\section*{Why does random contact-width error drop out of the expected smaller contact-gate gap?}

\textbf{Question.} I am planning the margins of an EUV-printed contact between two gates. Overlay is tight and contact width is my largest source of gap variance. With overlay variance $o^2$, width variance $w^2$ and variance $g^2$ for each gate edge, I was given
\begin{equation}
r=\frac{w^2/4-o^2}{S^2},\qquad S^2=\frac{w^2}{4}+o^2+g^2,
\label{eq:r}
\end{equation}
for the correlation of the two gaps, and
\begin{equation}
\mathrm{E}[\min(L,R)]=m-S\sqrt{\frac{1-r}{\pi}}
\label{eq:min}
\end{equation}
for the expected smaller gap, where $L$ and $R$ are the left and right gaps and $m$ is their common mean. What is the smallest model that gives both formulas exactly, and what does the width error do in it?

\medskip
\textbf{Answer.} Two independent Gaussian modes suffice. One changes both gaps equally, and the other opens one gap while closing the other. The width error belongs to the first mode, so it raises the correlation but leaves the expected smaller gap unchanged.

\subsection*{Geometry and conventions}

Let the facing gate edges lie at $-P/2+a$ and $P/2+b$. The contact has centre $x$ and width $W+u$. The errors $x,u,a,b$ are independent Gaussians with mean zero and standard deviations $o,w,g,g$. These are one-sigma values. Gaps are signed, so a negative gap means overlap. Subtracting edge positions gives
\begin{equation}
L=m+x-\frac u2-a,\qquad R=m-x-\frac u2+b,\qquad m=\frac{P-W}{2}.
\label{eq:gaps}
\end{equation}

\subsection*{The two-mode model}

Write the gaps as
\begin{equation}
L=m+C+D,\qquad R=m+C-D,
\label{eq:modes}
\end{equation}
where $C$ and $D$ are independent Gaussians with mean zero and variances $c^2$ and $d^2$. A single Gaussian variable would not be enough: if it drove both gaps linearly with nonzero coefficients, their correlation would be $+1$ or $-1$. Two modes are therefore the fewest that allow $-1<r<1$.

Both gaps have variance $c^2+d^2$, and their covariance is $c^2-d^2$. Hence
\begin{equation}
r=\frac{c^2-d^2}{c^2+d^2}.
\label{eq:rmodel}
\end{equation}
The smaller gap is the one from which $|D|$ is subtracted:
\begin{equation}
\min(L,R)=m+C-|D|.
\label{eq:pointwise}
\end{equation}
The mean of $C$ is zero, and the mean of $|D|$ is
\begin{equation}
\mathrm{E}|D|=2\int_0^\infty y\,\frac{e^{-y^2/(2d^2)}}{\sqrt{2\pi}\,d}\,dy
=d\sqrt{\frac2\pi}.
\end{equation}
The model's solution is therefore
\begin{equation}
\mathrm{E}[\min(L,R)]=m-d\sqrt{\frac2\pi}.
\label{eq:minmodel}
\end{equation}

\subsection*{Comparison with the general statement}

Half the sum and half the difference of the gaps in \eqref{eq:gaps} identify the modes:
\begin{equation}
C=-\frac u2+\frac{b-a}{2},\qquad D=x-\frac{a+b}{2}.
\end{equation}
Their covariance is $-(g^2-g^2)/4=0$. Since they are jointly Gaussian, they are independent, as the model requires. Their variances are
\begin{equation}
c^2=\frac{w^2}{4}+\frac{g^2}{2},\qquad d^2=o^2+\frac{g^2}{2}.
\label{eq:map}
\end{equation}
The sum is $c^2+d^2=S^2$ and the difference is $c^2-d^2=w^2/4-o^2$, so \eqref{eq:rmodel} becomes \eqref{eq:r}. It also follows that $S^2(1-r)=2d^2$, which turns \eqref{eq:minmodel} into \eqref{eq:min}. The four error sources thus reduce to the two-mode model without approximation.

Inserting $d^2$ makes the role of the width explicit:
\begin{equation}
m-\mathrm{E}[\min(L,R)]=\sqrt{\frac{2o^2+g^2}{\pi}}.
\label{eq:drop}
\end{equation}
There is no $w$ on the right. In \eqref{eq:min}, a larger $w$ increases $S$ and decreases $1-r$, and the two changes cancel.

\subsection*{Numbers for a width-dominated contact}

Take a model contact with assumed gate-to-gate spacing $P=$ 32 nm and assumed mean width $W=$ 16 nm. The assumed standard deviations are $o=$ 0.5 nm, $w=$ 2.4 nm and $g=$ 0.4 nm. The mean gap is $m=$ 8 nm. The width term $w^2/4=$ 1.44 nm$^2$ exceeds $o^2+g^2=$ 0.410 nm$^2$, so the gap variance is width-dominated.

From \eqref{eq:map}, the mode standard deviations are $c=$ 1.23 nm and $d=$ 0.574 nm. The two routes then give:

\begin{center}
\begin{tabular}{lcc}
Quantity & Two-mode model & General formula\\ \hline
Correlation $r$ & 0.643 & 0.643\\
$m-\mathrm{E}[\min(L,R)]$ (nm) & 0.458 & 0.458\\
$\mathrm{E}[\min(L,R)]$ (nm) & 7.54 & 7.54
\end{tabular}
\end{center}

The same value follows without modes. Let $z_1=(L-m)/S$ and $z_2=(R-m)/S$, with joint density
\begin{equation}
f(z_1,z_2)=\frac{1}{2\pi\sqrt{1-r^2}}
\exp\left[-\frac{z_1^2-2rz_1z_2+z_2^2}{2(1-r^2)}\right].
\end{equation}
This density is symmetric under exchange of its arguments, so the half-plane $z_2<z_1$ contributes half of the expected minimum. With $z_1=z$ and $z_2=z-t$,
\begin{equation}
\mathrm{E}[\min(z_1,z_2)]
=2\int_{-\infty}^{\infty}dz\int_0^\infty dt\,(z-t)\,f(z,z-t).
\end{equation}
Numerical integration over $|z|\le8$ and $0\le t\le8$ gives −0.337. Multiplying by $S=$ 1.36 nm and adding $m$ gives an expected smaller gap of 7.54 nm.

\subsection*{What the width error changes}

The width error does affect the spread of the smaller gap. Since $C$ and $|D|$ are independent and $\mathrm{E}[D^2]=d^2$,
\begin{equation}
\mathrm{Var}[\min(L,R)]=c^2+d^2\left(1-\frac2\pi\right),
\label{eq:var}
\end{equation}
and $c^2$ contains $w^2/4$. Halving one standard deviation at a time separates the two effects:

\begin{center}
\begin{tabular}{lccc}
Case & $r$ & $m-\mathrm{E}[\min]$ (nm) & Standard deviation of $\min$ (nm)\\ \hline
Initial values & 0.643 & 0.458 & 1.28\\
$w$ halved & 0.143 & 0.458 & 0.748\\
$o$ halved & 0.829 & 0.301 & 1.25
\end{tabular}
\end{center}

Halving $w$ lowers the correlation and narrows the distribution of the smaller gap, but its mean stays put. Halving $o$ raises that mean. The loss in \eqref{eq:drop} does not fall by a full factor of two, because $g^2$ remains under the root.

The width standard deviation $w$ is varied in the plot, with $o=$ 0.5 nm and $g=$ 0.4 nm held fixed. The loss $m-\mathrm{E}[\min(L,R)]$ stays at 0.458 nm throughout, while the standard deviation of the smaller gap rises with $w$.

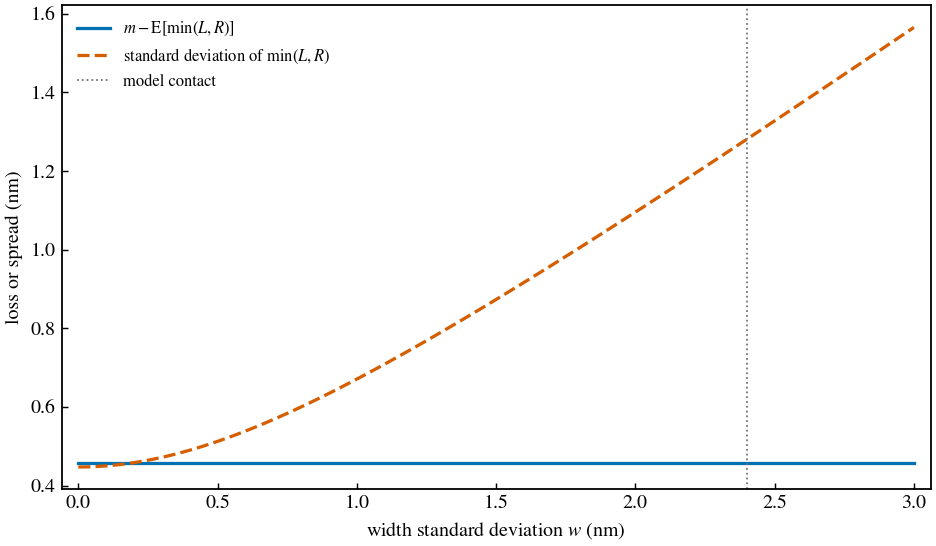

A shift of the \emph{mean} width is a different matter. Increasing $W$ by $\Delta W$ at fixed $P$ lowers $m$, and with it the expected smaller gap, by $\Delta W/2$. For the model contact, then, random width errors set most of the gap variance, while overlay and gate-edge errors set the difference between the mean gap and the expected smaller gap.